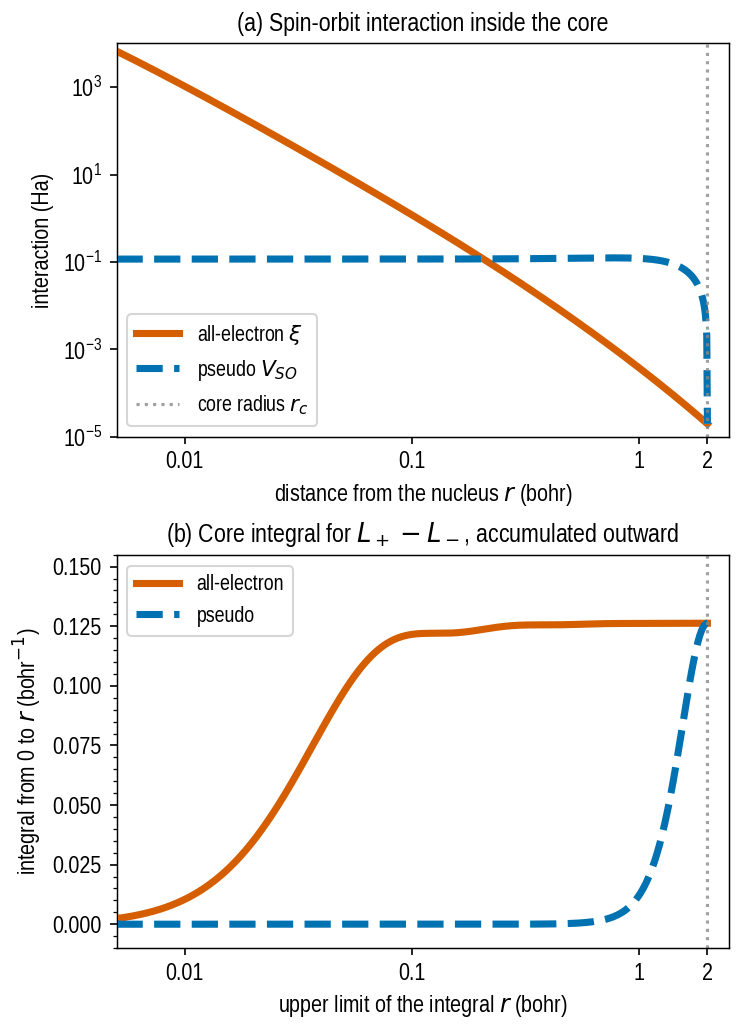

A **spin-orbit pseudopotential** replaces the true spin-orbit interaction $\xi$ inside a core radius $r_c$ by a gentler one, $V_{SO}$. The example is a p electron in a model atom of nuclear charge 50, not a real element.

Let $u$ be $r$ times the radial wavefunction. The outer region feels the core only through $L=u'/u$ at $r_c$, written $L_+$ for total angular momentum $j=3/2$ and $L_-$ for $j=1/2$. The difference $L_+-L_-$ builds up outward as an integral of the interaction, weighted by the product of the two wavefunctions.

Find where the curves cross in panel (a), then go to the same distance in panel (b). The solid curve has almost finished its climb; the dashed one has yet to leave zero. The pseudo-interaction therefore does its work farther out, where it is stronger than $\xi$ and its smooth, nodeless wavefunction is large.

At the dotted line only the total counts. Multiplying the shared height there by 0.27 Ha·bohr, half the electron's radial density at $r_c$ in atomic units, gives a level splitting of about 0.034 Ha. Both routes yield it, provided each interaction is paired with its own wavefunctions.